# Margin comments on the Maier–Saupe transition and its critical point in a field

The attempt in comments 3 and 4 is **wrong**: it places the nematic–isotropic transition at the temperature where a nematic solution first appears on cooling. Comments 1 and 2 set up the equations that the wrong and the mended derivations share.

## The model

**1. Beside the mean-field potential.** Take classical, rigid, nonpolar, uniaxial molecules at fixed density. Let $x=\cos\theta$, with $\theta$ measured from the director, and $P_2=(3x^2-1)/2$. Head and tail are equivalent, so $0\le x\le1$. The order is taken to be uniaxial, with $S=\langle P_2\rangle\ge0$, and the director lies along a uniform electric field $E$ that acts on each molecule.

A polarizability anisotropy $\Delta\alpha>0$ contributes the energy $-\tfrac12\Delta\alpha E^2x^2$. Up to a constant this is $-hP_2$, with $h=\Delta\alpha E^2/3$. With a temperature-independent coupling $U>0$, one molecule moves in the potential $-(US+h)P_2$. The mean energy per molecule is $-\tfrac12US^2-hS$, where the half prevents each pair from being counted twice.

Put $t=kT/U$ and $\eta=h/U$, with $k$ the Boltzmann constant. The orientational distribution is

$$\rho(x)=\frac{e^{\lambda P_2}}{Z(\lambda)},\qquad Z(\lambda)=\int_0^1e^{\lambda P_2}\,dx=e^{-\lambda/2}\,{}_1F_1\!\left(\tfrac12;\tfrac32;\tfrac{3\lambda}{2}\right),\tag{1}$$

where $\lambda=(S+\eta)/t$ and ${}_1F_1$ is the confluent hypergeometric function. The average of $P_2$ is $s(\lambda)=d\ln Z/d\lambda$, so self-consistency requires

$$S=s(\lambda)=t\lambda-\eta.\tag{2}$$

The solutions are the intersections of a fixed curve with a straight line of slope $t$.

**2. Beside the curve $s(\lambda)$.** The derivative $s'$ is the variance of $P_2$ and is therefore positive. The function $x(1-x^2)e^{\lambda P_2}$ vanishes at both ends of the interval. Setting the integral of its $x$ derivative to zero gives $\langle P_2^2\rangle=(1+s)/2-3s/(2\lambda)$, and hence

$$s'=\frac{(1-s)(1+2s)}{2}-\frac{3s}{2\lambda}.\tag{3}$$

Higher derivatives follow by differentiating (3). The isotropic averages of $P_2^2$ and $P_2^3$ are $1/5$ and $2/35$, so $s=\lambda/5+\lambda^2/35+O(\lambda^3)$.

We consider $t\ge1/5$ and $0\le\eta<1/5$. Since $s<1$, equation (2) then confines $\lambda$ below 6. Evaluated numerically over this interval, $s''$ changes sign once, from positive to negative, at $\lambda_c$ = 0.9723. A straight line thus cuts the curve at most three times. When there are three solutions, call the highest N (nematic) and the lowest P (paranematic). At zero field P is the isotropic state $\lambda=0$.

## The wrong attempt

**3. Beside the zero-field solution (wrong).** For $\eta=0$ and $\lambda>0$, equation (2) reads $t=s(\lambda)/\lambda$. This ratio starts at $1/5$, rises, and passes through a maximum $t_+$ where $\lambda s'=s$, at $\lambda_+$ = 1.452. Above $t_+$ there is no nematic solution, and below it there is one. The attempt concludes:

$$t_{NI}=t_+=\max_{\lambda>0}\frac{s(\lambda)}{\lambda}.\qquad\textbf{(wrong)}\tag{W}$$

Its **wrong answer** is $kT_{NI}/U$ = 0.2228, with an order-parameter jump $S_+=s(\lambda_+)$ = 0.324 and a latent heat per molecule of $\tfrac12US_+^2$ = 0.0524 $U$.

**4. Beside the line in a field (wrong).** In a field, N first appears where the straight line touches the concave part of the curve:

$$t_+=s'(\lambda_+),\qquad \eta=\lambda_+s'(\lambda_+)-s(\lambda_+),\qquad \lambda_+>\lambda_c.\tag{4}$$

The attempt takes (4) as the transition line. Along it $dt_+=s''\,d\lambda_+$ and $d\eta=\lambda_+s''\,d\lambda_+$, so its slope is $dt_+/d\eta=1/\lambda_+$. At zero field this equals 0.689. The line ends when $\lambda_+$ has fallen to $\lambda_c$.

## The symptom

**5. Beside the latent heat.** The orientational entropy per molecule, in units of $k$ and measured from the isotropic state, is

$$\sigma=-\int_0^1\rho\ln\rho\,dx=\ln Z-\lambda s.\tag{5}$$

At fixed density and zero field no work is done, so in a reversible transition the energy jump equals the temperature times the entropy jump. In units of $U$, the attempt gives $S_+^2/2$ = 0.05236 for the first and $-t_+\sigma(\lambda_+)$ = 0.05329 for the second. The second exceeds the first by 1.8 %, so the two states cannot coexist in equilibrium.

**6. Beside the slope.** A coexistence line obeys the Clausius–Clapeyron relation, derived for this model in comment 9:

$$\frac{dt}{d\eta}=\frac{S_N-S_P}{\sigma_P-\sigma_N}.\tag{6}$$

The attempt's own zero-field jumps make the right side 1.35, while its own line has the slope 0.689. The two sides disagree by a factor of 1.96.

The response to the field shows what has been found instead. Differentiating (2) at fixed $t$ gives $\partial S/\partial\eta=s'/(t-s')$. By (4), this diverges on the nematic branch all along the supposed transition line, which is therefore a limit of stability.

## The faulty line

**7. Beside (W).** The fault is the identification $t_{NI}=t_+$. Equation (2) lists the stationary states, and the free energy decides which of them is the equilibrium state. By the Gibbs inequality, the distribution (1) has the largest entropy among all distributions with the same $S$. The free energy per molecule, in units of $U$, is therefore

$$f(S)=-\tfrac12S^2-\eta S+t\,[\lambda S-\ln Z(\lambda)],\tag{7}$$

where $\lambda$ is now the function of $S$ defined by $s(\lambda)=S$. The bracket has the derivative $\lambda$ with respect to $S$, so

$$\frac{\partial f}{\partial S}=t\lambda-\eta-S,\qquad \frac{\partial^2f}{\partial S^2}=\frac{t}{s'}-1.\tag{8}$$

The first derivative vanishes on the solutions of (2). At P and N the line is steeper than the curve, so these are minima, and the middle solution is a maximum.

**8. Beside the tangency.** Condition (4) makes both derivatives in (8) vanish: N is born as a horizontal inflection of $f$. Between $\lambda_P$ and $\lambda_+$ the line lies above the curve, so $f$ rises all the way from P to N. Hence $f_N>f_P$ at $t_+$. At zero field the excess is 9.4 × 10⁻⁴, which is the difference between the two latent heats of comment 5. The temperature $t_+$ is the **superheating limit** of the nematic.

The tangent to the convex part of the curve defines a lower temperature $t_-$, at which P loses its stability. There the line lies below the curve between P and N, so $f_N<f_P$. This is the **supercooling limit**. At zero field the curvature of $f$ at $S=0$ is $5t-1$, which puts this limit at $kT^*=U/5$.

## The mended derivation

**9. Beside the equality of free energies.** On a solution of (2), equation (7) reduces to $f=\tfrac12S^2-t\ln Z$. Because $f$ is stationary in $S$, its change along either branch is $df=-\sigma\,dt-S\,d\eta$. Requiring $df_N=df_P$ along a coexistence line gives (6).

From (5), $d\sigma/d\lambda=-\lambda s'$, which is negative for $\lambda>0$. Thus $\sigma_P>\sigma_N$, and $f_N-f_P$ increases with $t$. It is negative at $t_-$ and positive at $t_+$, so it vanishes once between them, at the transition temperature $t_{\rm tr}$. The slip therefore overestimates the transition temperature at every field below the end of the line.

Insert $S_N-S_P=t(\lambda_N-\lambda_P)$ into $f_N=f_P$ and divide by $t$:

$$\ln Z(\lambda_N)-\ln Z(\lambda_P)=\tfrac12(\lambda_N-\lambda_P)(S_N+S_P).\tag{9}$$

The left side is the area under the curve $s(\lambda)$, and the right side is the area under its chord. This equal-area rule replaces (W).

The order parameter $S$ is varied in the plot of the free energy (7), at zero field and three fixed temperatures. At $t_+$ = 0.2228 the nematic solution is only a horizontal inflection at $S_+$, lying 9.4 × 10⁻⁴ $U$ above the isotropic state. It becomes a minimum as deep as the isotropic one at the lower temperature $t_{NI}$ = 0.2202 and the larger order parameter $S_{NI}$, and at $t$ = 0.2176 it is the deeper of the two.

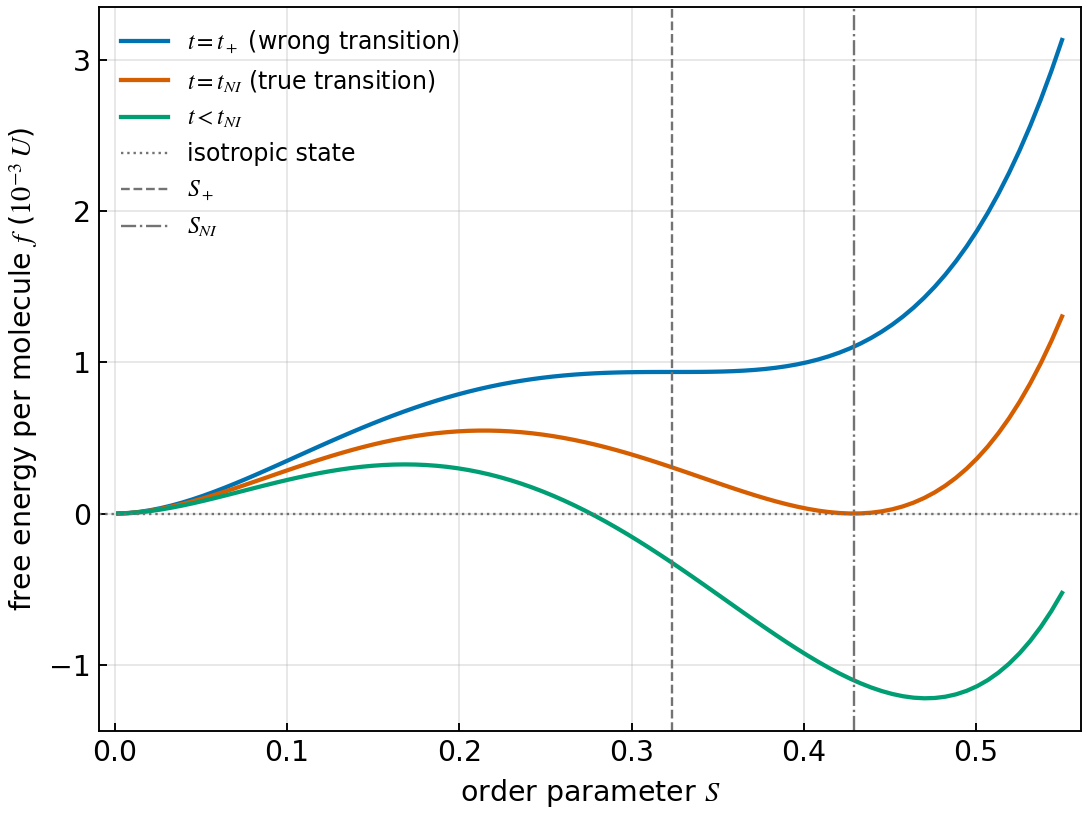

**10. Beside the zero-field result.** With $\lambda_P=S_P=0$, equation (9) becomes $\ln Z=\lambda s/2$. Its positive root is $\lambda_{NI}$ = 1.948, and (2) gives

> $kT_{NI}/U$ = 0.2202, with $S_{NI}$ = 0.429.

The order parameter jumps, so the transition is of first order. By (5), the entropy gained per molecule on entering the isotropic phase is $k\lambda_{NI}S_{NI}/2$ = 0.418 $k$. The transition lies between the supercooling limit $U/5$ and the superheating limit $kT_+$ = 0.2228 $U$.

The symptoms are gone. The entropy jump times the temperature is $\tfrac12US_{NI}^2$ = 0.0920 $U$, equal to the energy jump. The slope of the line at zero field, from (6), is $2/\lambda_{NI}$ = 1.03. The nematic response $\partial S/\partial\eta$ has the finite value 9.99.

**11. Beside the critical point.** In a field, write $\lambda_N=m+d$ and $\lambda_P=m-d$. For a chosen half-width $d$, equation (9) determines the midpoint $m$, and the chord then supplies the temperature and the field:

$$t_{\rm tr}=\frac{S_N-S_P}{2d},\qquad \eta=t_{\rm tr}\lambda_P-S_P.\tag{10}$$

For small $d$, the left side of (9) minus the right side is $-\tfrac23d^3s''(m)+O(d^5)$. The two phases therefore merge at $m=\lambda_c$, where

$$t_c=s'(\lambda_c),\qquad S_c=s(\lambda_c),\qquad \eta_c=t_c\lambda_c-S_c.\tag{11}$$

The paranematic–nematic critical point has $t_c$ = 0.2309, $S_c$ = 0.214 and $\eta_c$ = 0.01045. Since $\eta_c$ is the maximum of $\lambda s'-s$, a stronger field admits no tangent, and $S$ varies smoothly with temperature.

Equation (11) is also (4) at $\lambda_+=\lambda_c$. The wrong line ends at the correct critical point, so a correct value of $t_c$ or $\eta_c$ is no evidence for (W).

## The size of the error

**12. Beside the phase diagram.** Take a model fluid with the assumed parameters $U/k$ = 1400 K and $\Delta\alpha/(4\pi\varepsilon_0)$ = 30 Å³. Its critical point lies at $T_c$ = 323.3 K and $E_c=(3U\eta_c/\Delta\alpha)^{1/2}$ = 0.426 V/nm, and $E/E_c=(\eta/\eta_c)^{1/2}$.

Each row of the table takes the true transition from (9) and (10), then solves (4) at the same field. The wrong jump is $s(\lambda_+)$ minus the order parameter of P at $t_+$.

| $d$ | $E/E_c$ | $T_{\rm tr}$ (K) | $T_+$ (K) | $T_+-T_{\rm tr}$ (K) | True jump in $S$ | Wrong jump in $S$ |
|---|---|---|---|---|---|---|
| 0.974 | 0 | 308.27 | 311.97 | 3.70 | 0.429 | 0.324 |
| 0.8 | 0.558 | 312.95 | 315.19 | 2.24 | 0.358 | 0.275 |
| 0.6 | 0.778 | 317.37 | 318.41 | 1.04 | 0.272 | 0.214 |
| 0.3 | 0.948 | 321.80 | 321.95 | 0.15 | 0.138 | 0.113 |
| 0 | 1 | 323.31 | 323.31 | 0 | 0 | 0 |

At zero field the temperature is too high by 1.2 %. The jump in $S$ is too low by 25 %, the entropy jump by 43 %, and the initial slope of the line by 33 %. The field can raise the model's transition by $T_c-T_{NI}$ = 15.0 K, whereas the attempt allows 11.3 K.

**13. Beside the end of the line.** Put $u=\lambda-\lambda_c$, $\tau=t_c-t$ and $\delta=\eta_c-\eta$. Then $s=S_c+t_cu-bu^3+O(u^4)$, with $b=-s'''(\lambda_c)/6$ = 0.0121, and (2) becomes

$$bu^3-\tau u=\lambda_c\tau-\delta+O(u^4).\tag{12}$$

The cubic is odd, so the equal-area rule sets the right side to zero. To leading order, coexistence lies at $\tau=\delta/\lambda_c$, with the phases at $u=\pm u_0$ and $u_0=(\tau/b)^{1/2}$.

The attempt instead takes the minimum of the cubic, at $u=u_0/\sqrt3$, where the left side equals $-2\tau u_0/(3\sqrt3)$. The term of order $u^4$ shifts either temperature at order $\delta^2$. Subtracting the two temperatures at the same field gives

$$t_+-t_{\rm tr}=\frac{2}{3\lambda_c\sqrt{3b}}\left(\frac{\delta}{\lambda_c}\right)^{3/2}+O(\delta^2).\tag{13}$$

For the model fluid the leading term is 5.62 K times $(1-E^2/E_c^2)^{3/2}$.

The three roots of the cubic equation sum to zero. With a double root at $u_0/\sqrt3$, the attempt's paranematic state lies at $-2u_0/\sqrt3$, so its jump in $\lambda$ is $\sqrt3\,u_0$ in place of $2u_0$. By (2), the jump in $S$ is $t$ times the jump in $\lambda$. The ratio of the wrong jump to the true one thus tends to $\sqrt3/2$: the temperature error vanishes at the critical point, while the jump remains too small by 13.4 % in the limit.

**14. Beside a calibration of $U$.** The critical point escapes the error when $U$ is known independently. If $U$ is instead inferred from the zero-field transition temperature through (W), it comes out multiplied by $t_{NI}/t_+$ = 0.9882. Since $T_c\propto U$ and $E_c\propto U^{1/2}$, the model's critical temperature is then predicted too low by 3.83 K and its critical field too low by 0.59 %.